## Hall-density bound for a compensated silicide

The Hall coefficient of a single carrier group gives its density as $1/(e|R_H|)$. In a film with equal densities of electrons and holes, the two groups contribute to the Hall field with opposite signs, and the same expression gives an upper bound on the density of each group. This section derives the bound and shows how the magnetoresistance supplies the missing density.

### Why the two densities can be equal

Consider a stoichiometric, neutral crystal of PtSi, described by bands that are twofold spin-degenerate. Pt and Si both have even atomic numbers, so a primitive cell with a whole number of formula units holds an even number of electrons, $2m$. Number the bands by rising energy at each wavevector, and let $f_j$ be the occupation of band $j$ averaged over the Brillouin zone, with $0\le f_j\le 1$. Each band offers two states per cell, hence

$$
2\sum_j f_j = 2m .
$$

Split the sum at $j=m$ and write $m=\sum_{j\le m}1$. This gives

$$
\sum_{j>m} f_j=\sum_{j\le m}(1-f_j).
$$

Multiplied by two and divided by the cell volume, the left side is the density of electrons in the bands above $m$. The right side becomes the density of empty states in the bands up to $m$. The two are equal. Call the common value $n$ and take $n>0$.

### Premises and conventions

The transport model rests on the following premises.

1. The electrons in the upper bands form one group with charge $-e$ and an isotropic mobility $\mu_e>0$. The empty states in the lower bands form one group of holes with charge $+e$ and an isotropic mobility $\mu_h>0$. Here $e>0$ is the elementary charge.
2. Each group obeys a classical drift equation with a constant relaxation time $\tau$ and a positive effective mass $m^*$. Its mobility is $\mu=e\tau/m^*$, independent of the magnetic field.
3. The film is homogeneous, and the state is steady. Generation and recombination at the edges keep both densities uniform, even when electrons and holes drift together toward one edge.
4. The magnetic field is $\mathbf B=B\hat{\mathbf z}$ with $B\neq0$, normal to the film. Current flows along $x$, and no net current flows along $y$.

The Hall coefficient is defined by

$$
R_H=\frac{E_y}{j_xB}\quad\text{at } j_y=0 .
$$

With this convention, holes alone give a positive $R_H$: the condition $v_y=0$ requires $E_y=v_xB$, while $j_x=env_x$, so $R_H=1/(en)$.

### Drift of the two groups

For a group of charge $q$, the steady-state force balance is

$$
\frac{m^*}{\tau}\mathbf v=q(\mathbf E+\mathbf v\times\mathbf B).
$$

Multiplication by $\tau/m^*$ gives, for holes and electrons respectively,

$$
\mathbf v_h=\mu_h(\mathbf E+\mathbf v_h\times\mathbf B),\qquad
\mathbf v_e=-\mu_e(\mathbf E+\mathbf v_e\times\mathbf B).
$$

Since $\mathbf v\times\mathbf B=(v_yB,\,-v_xB,\,0)$, the components in the film plane are

$$
\begin{aligned}
v_{hx}&=\mu_h(E_x+v_{hy}B), & v_{hy}&=\mu_h(E_y-v_{hx}B),\\
v_{ex}&=-\mu_e(E_x+v_{ey}B), & v_{ey}&=-\mu_e(E_y-v_{ex}B).
\end{aligned}
$$

The current density is $\mathbf j=en(\mathbf v_h-\mathbf v_e)$. The condition $j_y=0$ therefore does not stop the transverse motion of each group. It requires the two transverse velocities to be equal:

$$
v_{hy}=v_{ey}\equiv w .
$$

### The Hall coefficient

Define $F=E_x+wB$. The two $x$ equations become $v_{hx}=\mu_hF$ and $v_{ex}=-\mu_eF$, so that

$$
j_x=en(\mu_h+\mu_e)F .
$$

Insert the same velocities into the two $y$ equations:

$$
w=\mu_hE_y-\mu_h^2BF,\qquad w=-\mu_eE_y-\mu_e^2BF .
$$

Subtracting the second from the first eliminates $w$:

$$
(\mu_h+\mu_e)E_y=(\mu_h^2-\mu_e^2)BF .
$$

The sum $\mu_h+\mu_e$ is positive and may be divided out, which leaves $E_y=(\mu_h-\mu_e)BF$. Division by $j_xB$ then gives

$$
\boxed{R_H=\frac{\mu_h-\mu_e}{en(\mu_h+\mu_e)}}
$$

The factor $F$ has cancelled, and no power of $B$ has been dropped. Under the stated premises the result holds at every nonzero $B$, and its limit $B\to0$ is the weak-field Hall coefficient. The sign of $R_H$ shows which group has the higher mobility.

### The bound

Define the apparent density by reading the Hall coefficient as if one group were present. For $\mu_h\ne\mu_e$,

$$
n_{\rm app}=\frac{1}{e|R_H|}=n\,\frac{\mu_h+\mu_e}{|\mu_h-\mu_e|}.
$$

The identity $(\mu_h+\mu_e)^2=(\mu_h-\mu_e)^2+4\mu_h\mu_e$ turns this into

$$
\left(\frac{n_{\rm app}}{n}\right)^2=1+\frac{4\mu_h\mu_e}{(\mu_h-\mu_e)^2}.
$$

Both mobilities are positive, so the second term is positive and

$$
\boxed{n_{\rm app}>n}
$$

The ratio $n_{\rm app}/n$ tends to 1 when one mobility tends to zero at a fixed value of the other. It grows without limit as the mobilities approach each other. At $\mu_h=\mu_e$ the Hall coefficient vanishes, and no finite apparent density exists.

### What resistivity and Hall data leave open

At $B=0$, $F=E_x$, and the resistivity is

$$
\rho_0=\frac{1}{en(\mu_h+\mu_e)} .
$$

The ratio of the Hall coefficient to this resistivity is the mobility difference,

$$
\Delta\equiv\frac{R_H}{\rho_0}=\mu_h-\mu_e .
$$

Thus $\rho_0$ and $R_H$ supply two equations for the three unknowns $n$, $\mu_h$ and $\mu_e$. For any trial density $n$, the mobility sum is $\Sigma=1/(en\rho_0)$, and the mobilities are $\mu_h=(\Sigma+\Delta)/2$ and $\mu_e=(\Sigma-\Delta)/2$. Both are positive if and only if $\Sigma>|\Delta|$. For $R_H\neq0$ this condition reads

$$
\frac{1}{en\rho_0}>\frac{|R_H|}{\rho_0}
\quad\Longleftrightarrow\quad n<n_{\rm app}.
$$

Every density between zero and $n_{\rm app}$ therefore fits the same pair of data. The apparent density is the least upper bound that the pair can provide.

### Closing the system with the magnetoresistance

The joint transverse drift supplies a third equation. Substitute $E_y=(\mu_h-\mu_e)BF$ into the hole equation for $w$:

$$
w=\mu_h(\mu_h-\mu_e)BF-\mu_h^2BF=-\mu_h\mu_eBF .
$$

The definition of $F$ then gives

$$
E_x=F-wB=(1+\mu_h\mu_eB^2)F .
$$

Divide by $j_x$ to obtain the longitudinal resistivity in the field:

$$
\rho(B)=\frac{E_x}{j_x}=\rho_0\,(1+\mu_h\mu_eB^2).
$$

The relative rise of the resistivity thus measures the product of the mobilities,

$$
P\equiv\frac{\rho(B)-\rho_0}{\rho_0B^2}=\mu_h\mu_e .
$$

The sum follows from the difference and the product. It is positive, which selects the positive root:

$$
\Sigma=\mu_h+\mu_e=\sqrt{\Delta^2+4P} .
$$

All three unknowns are now fixed:

$$
n=\frac{1}{e\rho_0\sqrt{\Delta^2+4P}},\qquad
\mu_h=\frac{\Sigma+\Delta}{2},\qquad
\mu_e=\frac{\Sigma-\Delta}{2}.
$$

These expressions remain finite at $\Delta=0$, where the apparent density diverges.

### The bound without exact compensation

Let the densities now be $n_h>0$ and $n_e>0$, not necessarily equal, and keep terms up to first order in $B$. The field $E_y$ and the transverse velocities are of first order, so the longitudinal velocities change in second order. To the order kept,

$$
j_x=e(n_h\mu_h+n_e\mu_e)E_x .
$$

The transverse velocities are $v_{hy}=\mu_hE_y-\mu_h^2BE_x$ and $v_{ey}=-\mu_eE_y-\mu_e^2BE_x$. The condition $j_y=e(n_hv_{hy}-n_ev_{ey})=0$ becomes

$$
(n_h\mu_h+n_e\mu_e)E_y=(n_h\mu_h^2-n_e\mu_e^2)BE_x .
$$

Solve for $E_y$ and divide by $j_xB$. The weak-field coefficient is

$$
R_H=\frac{n_h\mu_h^2-n_e\mu_e^2}{e(n_h\mu_h+n_e\mu_e)^2}.
$$

Suppose $R_H>0$, so that $n_h\mu_h^2>n_e\mu_e^2$. Expanding the square and subtracting $n_h$ gives

$$
n_{\rm app}-n_h=
\frac{n_e\mu_e\,[\,2n_h\mu_h+(n_h+n_e)\mu_e\,]}{n_h\mu_h^2-n_e\mu_e^2}>0 .
$$

For $R_H<0$, exchanging the labels $h$ and $e$ gives $n_{\rm app}>n_e$. The apparent density therefore exceeds the density of the group whose sign the Hall coefficient carries.

The other density need not lie below $n_{\rm app}$. Choose $n_e>n_h$ and let $\mu_e\to0$: then $n_{\rm app}\to n_h<n_e$. When the densities are equal, the statement bounds both groups.

### Numerical illustration: a model PtSi film

Take a model PtSi film that satisfies the premises of the compensated case. The following readings are invented for the exercise, and the results belong to the model film.

| Reading | Value |
|---|---|
| Thickness $t$ | 40 nm |
| Sheet resistance $R_s$ at $B=0$ | 10 Ω |
| Hall slope $k_H=R_H/t$ | 0.009 Ω/T |
| Magnetic field for the magnetoresistance | 10 T |
| Relative rise of $R_s$ in that field | 0.022 % |

The resistivity is $\rho_0=R_st=$ 4.00 × 10⁻⁷ Ω m, and the Hall coefficient is $R_H=k_Ht=$ 3.60 × 10⁻¹⁰ m³/C. Read as a single carrier group, the film has the apparent density

$$
n_{\rm app}=\frac{1}{e|R_H|}=\text{1.73 × 10²² cm}^{-3}.
$$

The mobility difference is $\Delta=R_H/\rho_0=$ 9 cm²/(V s). The relative rise divided by the squared field gives the product $P=$ 2.20 × 10⁻⁶ T⁻². Since 1 T⁻¹ equals 1 m²/(V s), $\Delta^2$ and $P$ can be combined in these units, and the mobility sum is $\Sigma=\sqrt{\Delta^2+4P}=$ 31 cm²/(V s).

The separate mobilities are $\mu_h=$ 20 cm²/(V s) and $\mu_e=$ 11 cm²/(V s). The density of each group is

$$
n=\frac{1}{e\rho_0\Sigma}=\text{5.03 × 10²¹ cm}^{-3}.
$$

The apparent density is thus 3.44 times the density of electrons, and the same multiple of the density of holes. The positive Hall slope shows that the holes are the more mobile group in this model film; it does not show that they outnumber the electrons.

The density of each group falls ever further below the apparent density as the relative rise of the resistance increases, although the horizontal line for $n_{\rm app}$ stays where it is. The curve shows $n=1/(e\rho_0\sqrt{\Delta^2+4P})$ against that rise, with the thickness at 40 nm, the zero-field sheet resistance at 10 Ω, the Hall slope at 0.009 Ω/T and the magnetic field at 10 T. The vertical line marks the reading of 0.022 %, which selects one density from all those that the resistivity and the Hall coefficient allow.

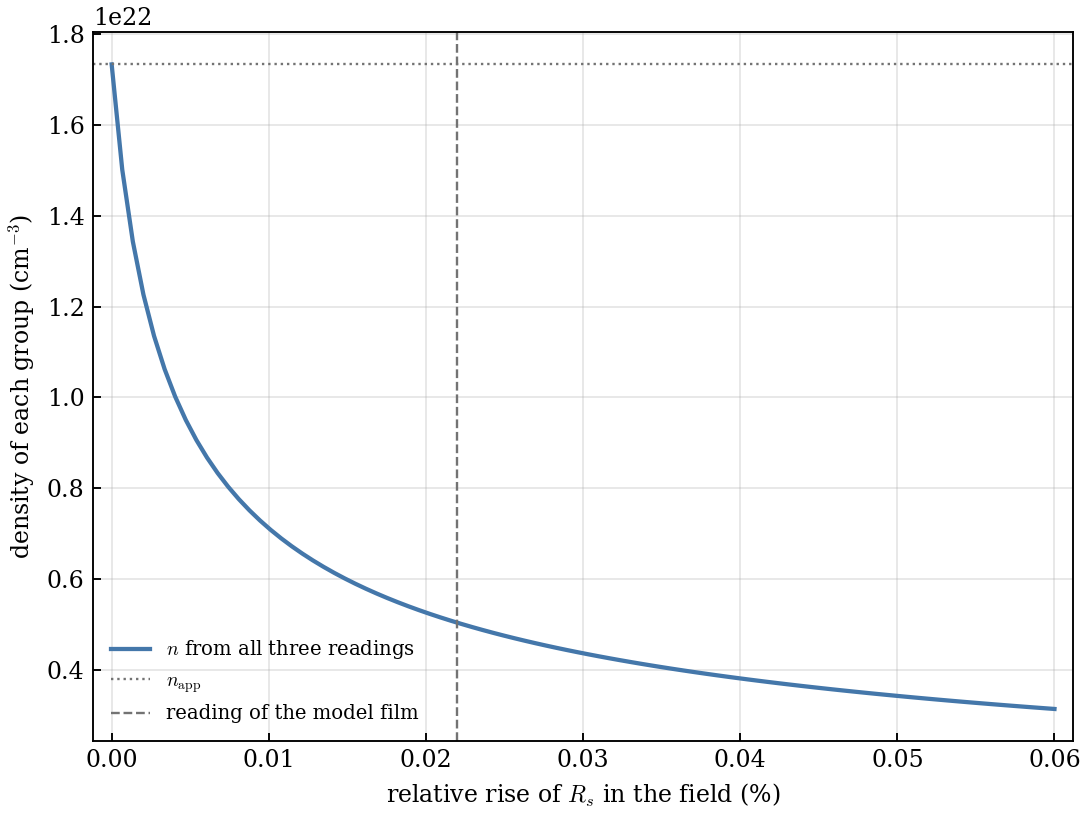

